# Gate voltage and charge of a one-subband sheet between two gates

**Result.** A sheet with one parabolic subband, electron density $n$ per area and total gate insulator capacitance $C$ per area obeys

$$V_G-V_0=\frac{qn}{C}+\frac{kT}{q}\ln\!\left(e^{n/(DkT)}-1\right).$$

Here $D$ is the density of states per area and energy, and $V_0$ is a constant fixed by the gates, the insulators and the sheet. At low density the relation becomes an exponential law with slope $(kT/q)\ln 10$ per decade. At high density it becomes a straight line through $V_0$ with capacitance $CC_q/(C+C_q)$, where $C_q=q^2D$.

## 1. Premises and conventions

- $q>0$ is the elementary charge; an electron carries $-q$. All capacitances are per area.
- The sheet lies at $z=0$, has no thickness in the electrostatics, and is uniform in its plane. The top gate is at $z=t_t$, the bottom gate at $z=-t_b$. The insulators have permittivities $\varepsilon_t,\varepsilon_b$ and contain no charge.
- Both gates are metals tied to one voltage $V_G$, measured from the source. Drain and source are at the same voltage, so the sheet is in equilibrium with the source. The source Fermi level is the zero of energy: $E_F=0$.
- The mobile electrons are the sole charge of the sheet: no holes, dopants or traps.
- One subband is occupied, $E(\mathbf k)=E_1+\hbar^2k^2/(2m)$, with total degeneracy $g$ (spin times valley). It is continued to infinite energy.
- The subband is rigid: its bottom $E_1$ follows the electrostatic potential $\psi_s$ of the sheet at a fixed distance, $E_1=-q\psi_s-\chi$, with $\chi$ independent of $n$ and $V_G$.
- At gate $j=t,b$ the Fermi level lies a fixed energy $W_j$ below $-q\psi_j$, where $\psi_j$ is the electrostatic potential at the gate surface.

## 2. Density as a function of the Fermi level

**Density of states.** In a periodic area $A$ the allowed wave vectors have density $A/(2\pi)^2$. The states below energy $E>E_1$ fill a disc of radius $k$, with $k^2=2m(E-E_1)/\hbar^2$. Their number per area is

$$g\,\frac{\pi k^2}{(2\pi)^2}=\frac{gm}{2\pi\hbar^2}(E-E_1).$$

Its derivative with respect to $E$ is constant:

$$D=\frac{gm}{2\pi\hbar^2}.\tag{1}$$

**Filling.** Let $\mu=E_F-E_1$ be the height of the Fermi level above the subband bottom, $\eta=\mu/(kT)$ and $u=(E-E_1)/(kT)$. Fermi statistics gives

$$n=DkT\int_0^\infty\frac{du}{1+e^{u-\eta}}.$$

The integrand is a total derivative:

$$\frac{1}{1+e^{u-\eta}}=\frac{e^{\eta-u}}{1+e^{\eta-u}}=-\frac{d}{du}\ln\!\left(1+e^{\eta-u}\right).$$

The logarithm vanishes for $u\to\infty$, so the lower limit remains:

$$n=DkT\,\ln\!\left(1+e^{\mu/(kT)}\right).\tag{2}$$

**Inversion.** Exponentiate $n/(DkT)$, subtract 1 and take the logarithm:

$$\mu=kT\ln\!\left(e^{n/(DkT)}-1\right).\tag{3}$$

The argument is positive for every $n>0$. The level $\mu$ is negative for $n<DkT\ln2$ and positive above that density.

## 3. Density as a function of the potentials

**Gauss's law.** Without charge in the insulators, $\psi$ is linear in each. The displacement along $z$ is

$$\mathcal D_{\rm above}=-C_t(\psi_t-\psi_s),\qquad \mathcal D_{\rm below}=-C_b(\psi_s-\psi_b),$$

with $C_t=\varepsilon_t/t_t$ and $C_b=\varepsilon_b/t_b$. The jump across the sheet equals its charge, $\mathcal D_{\rm above}-\mathcal D_{\rm below}=-qn$. Hence

$$C_t(\psi_t-\psi_s)+C_b(\psi_b-\psi_s)=qn.\tag{4}$$

The two insulators act in parallel, because both end on the same sheet and both gates share $V_G$.

**Potentials from levels.** The Fermi level of either gate is $-qV_G$. By the premise on $W_j$ it is also $-q\psi_j-W_j$. Therefore

$$\psi_j=V_G-\frac{W_j}{q}.$$

For the sheet, $E_F=0$ gives $E_1=-\mu$. The rigid-subband premise then gives

$$\psi_s=\frac{\mu-\chi}{q}.$$

**Insertion in (4).** With $C=C_t+C_b$,

$$C\left(V_G-\frac{\mu}{q}+\frac{\chi}{q}\right)-\frac{C_tW_t+C_bW_b}{q}=qn.$$

Divide by $C$ and collect the constants:

$$V_G-V_0=\frac{qn}{C}+\frac{\mu}{q},\qquad V_0=\frac{C_tW_t+C_bW_b}{qC}-\frac{\chi}{q}.\tag{5}$$

The first term is the voltage that the charge needs across the insulators. The second is the voltage that moves the subband relative to the Fermi level. Unequal gate metals or insulators change $V_0$ and $C$, and leave the form of (5) unchanged.

## 4. The closed relation

Put (3) into (5):

$$\boxed{\,V_G-V_0=\frac{qn}{C}+\frac{kT}{q}\ln\!\left(e^{n/(DkT)}-1\right)\,}\tag{6}$$

No approximation has been made beyond the premises of Section 1.

**Scaled form.** Define

$$x=\frac{n}{DkT},\qquad v=\frac{q(V_G-V_0)}{kT},\qquad C_q=q^2D,\qquad r=\frac{C_q}{C}.$$

The insulator term becomes $q^2n/(CkT)=rx$, so

$$v=rx+\ln(e^x-1).\tag{7}$$

One parameter, $r$, is left.

**One density for each gate voltage.** Differentiate (7):

$$\frac{dv}{dx}=r+\frac{e^x}{e^x-1}=r+\frac{1}{1-e^{-x}}>0.\tag{8}$$

The right side of (7) runs from $-\infty$ at $x\to0$ to $+\infty$ at $x\to\infty$. It is continuous and increasing, so each $V_G$ belongs to exactly one $n>0$.

**A case that inverts by hand.** With $w=e^x$, (7) reads $e^v=w^r(w-1)$. For $r=1$ this is $w^2-w=e^v$. The root with $w>1$ gives

$$x=\ln\frac{1+\sqrt{1+4e^v}}{2}.$$

For $v\to-\infty$ it tends to $e^v$ in ratio. For $v\to\infty$ it approaches $v/2$. The next two sections prove the corresponding limits for every $r>0$.

## 5. Low density: the exponential law

**Upper bound.** Since $e^x-1>x$ and $rx>0$, (7) gives $v>\ln x$, or $x<e^v$.

**Lower bound.** Since $e^x-1=\int_0^x e^s\,ds<xe^x$, (7) gives $v<\ln x+(1+r)x$. Hence $x>e^v e^{-(1+r)x}$. Replace $x$ in the exponent by its upper bound, which lowers the right side further:

$$e^v\exp\!\left[-(1+r)e^v\right]<x<e^v.\tag{9}$$

The ratio of the two bounds tends to 1 for $v\to-\infty$. In that limit

$$n\to DkT\,\exp\!\left[\frac{q(V_G-V_0)}{kT}\right].\tag{10}$$

The condition is $(1+r)e^v\ll1$. It contains two demands: the electrons are nondegenerate, $e^v\ll1$, and their charge drops little voltage in the insulators compared with $kT/q$, $re^v\ll1$.

**First correction.** Expand $e^v=e^{rx}(e^x-1)$ in $x$:

$$e^v=x+\left(r+\tfrac12\right)x^2+O(x^3).$$

Inversion of the series gives

$$x=e^v-\left(r+\tfrac12\right)e^{2v}+O(e^{3v}).\tag{11}$$

The part $r$ comes from the insulator voltage, the part $\tfrac12$ from Fermi statistics.

**Slope per decade.** Define $S=dV_G/d\log_{10}n=\ln10\;n\,dV_G/dn$. With (8),

$$S=\frac{kT}{q}\ln10\left[rx+\frac{x}{1-e^{-x}}\right].\tag{12}$$

Because $1-e^{-x}<x$, the bracket exceeds 1 for every $x>0$. It tends to 1 for $x\to0$. The ideal slope $(kT/q)\ln10$ is therefore the lower limit of $S$, approached from above. It doesn't depend on the insulator thickness under the stated premises.

## 6. High density: the linear law

Write $\ln(e^x-1)=x+\ln(1-e^{-x})$. Then (7) becomes

$$(1+r)x=v-\ln(1-e^{-x}).\tag{13}$$

The last term, with its sign, is positive, so $x>v/(1+r)$. It also decreases with $x$. For $v>0$ it is therefore smaller than its value at $v/(1+r)$:

$$0<x-\frac{v}{1+r}<-\frac{1}{1+r}\ln\!\left[1-e^{-v/(1+r)}\right].\tag{14}$$

The right side vanishes exponentially for $v/(1+r)\gg1$. Restore units with

$$\frac{qDkT}{1+r}\,\frac{q(V_G-V_0)}{kT}=\frac{q^2D\,C}{C+C_q}(V_G-V_0).$$

The limit is

$$qn\to\frac{CC_q}{C+C_q}\,(V_G-V_0).\tag{15}$$

The line passes through $V_0$ itself; no constant shift remains. The same $V_0$ thus enters the exponential law (10) and the linear law (15).

**Division of the voltage.** On the line, the insulators take $qn/C$, a fraction $C_q/(C+C_q)$ of $V_G-V_0$. The rise of the Fermi level above the subband bottom takes the remaining fraction $C/(C+C_q)$.

**Zero temperature.** Hold $V_G-V_0$ fixed and let $T\to0$. Above $V_0$, multiplication of (14) by $DkT$ shows that the distance from the line vanishes. Below $V_0$, (9) gives $n\to0$. At $V_0$, $x$ is a fixed number set by $r$, so $n=DkT\,x\to0$. The curve becomes zero charge below $V_0$ and the line (15) above it.

## 7. Gate capacitance between the limits

The small-signal gate capacitance is $C_g=q\,dn/dV_G$. From (8),

$$\frac1{C_g}=\frac1q\frac{dV_G}{dn}=\frac1C+\frac{1}{C_q\,(1-e^{-x})}.\tag{16}$$

This is a series connection of $C$ with $C_qf$, where $f=1-e^{-x}$. By (2), $e^{-x}=1/(1+e^{\eta})$, so $f=1/(1+e^{-\eta})$ is the Fermi occupation of the subband bottom. Hence

$$C_g=\frac{C\,C_qf}{C+C_qf}.\tag{17}$$

- $f$ rises from 0 to 1 with density, so $C_g$ rises steadily from 0 to $CC_q/(C+C_q)$.
- For $x\to0$, $f\to x$ and $C_g\to q^2n/(kT)$: the capacitance follows the exponential law.
- $C_g$ stays below $C$ at every density, because $C_q$ is finite.

**Tangent intercept.** A tangent to $n(V_G)$ at density $n$ meets $n=0$ at $V_x=V_G-qn/C_g$. In scaled form this is $v-x\,dv/dx$. The terms in $r$ cancel:

$$V_x-V_0=\frac{kT}{q}\left[\ln(1-e^{-x})-\frac{x}{e^x-1}\right].\tag{18}$$

Both terms in the bracket are negative, so the intercept lies below $V_0$. It tends to $V_0$ for $x\to\infty$. At given $T$ and $x$ the shift doesn't depend on the insulators.

## 8. Numerical illustration: a model of double-gated monolayer MoS2

The channel is a model sheet for a double-gated MoS2 monolayer at 300 K. Assumed parameters are an effective mass of 0.5 free-electron masses, a total degeneracy $g=$ 4, and a relative permittivity of 20 for both insulators. The top insulator is 3 nm thick, the bottom one 5 nm. The results are those of this model.

**Constants.**

- From (1): $D=$ 4.18 × 10¹⁴ eV⁻¹ cm⁻², and $DkT=$ 1.08 × 10¹³ cm⁻².
- Insulators in parallel: $C=$ 0.0944 F/m².
- Quantum capacitance: $C_q=$ 0.669 F/m², so $r=$ 7.09.
- Capacitance of the linear law: $CC_q/(C+C_q)=$ 0.0828 F/m².

**Solution of (7) at three gate voltages,** with $C_g$ from (17) and $S$ from (12):

| $V_G-V_0$ (V) | $x$ | $n$ (cm⁻²) | $C_g$ (F/m²) | $S$ (mV per decade) |
|---|---|---|---|---|
| −0.2 | 4.35 × 10⁻⁴ | 4.70 × 10⁹ | 2.90 × 10⁻⁴ | 59.7 |
| 0 | 0.207 | 2.24 × 10¹² | 0.0538 | 153 |
| 0.6 | 2.88 | 3.11 × 10¹³ | 0.0822 | 1400 |

**Below $V_0$.** At −0.2 V the exponential law (10) gives 4.716 × 10⁹ cm⁻², against 4.700 × 10⁹ cm⁻² from the closed relation. The law is too high by 0.33 percent. The ideal slope is 59.5 mV per decade.

**At $V_0$.** The exponential law would give $n=DkT$ and the linear law $n=0$. The closed relation gives 0.207 of $DkT$, between the two.

**Above $V_0$.** At 0.6 V the linear law (15) gives 3.099 × 10¹³ cm⁻², against 3.107 × 10¹³ cm⁻² from the closed relation. The law is too low by 0.25 percent. The insulators take 0.527 V, and the Fermi level stands 72.9 meV above the subband bottom. The tangent at this point meets $n=0$ at 5.93 mV below $V_0$.

How does the gate voltage required for a given density pass from the exponential law to the linear law? The plot shows $V_G-V_0$ against $n$ from the closed relation (6) and from the limits (10) and (15), at 300 K with $C=$ 0.0944 F/m² and $C_q=$ 0.669 F/m². The closed relation follows the exponential law at low density, then bends upward away from it and approaches the linear law from below.

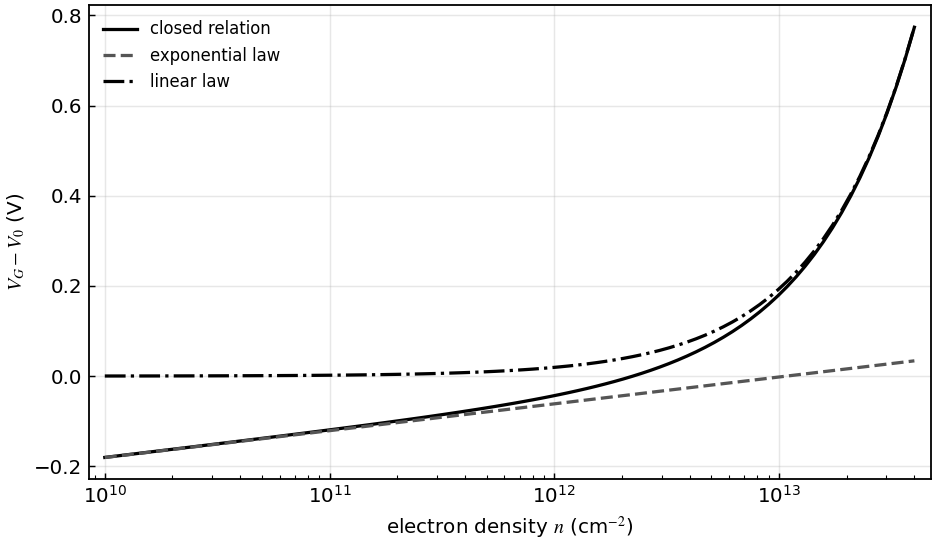

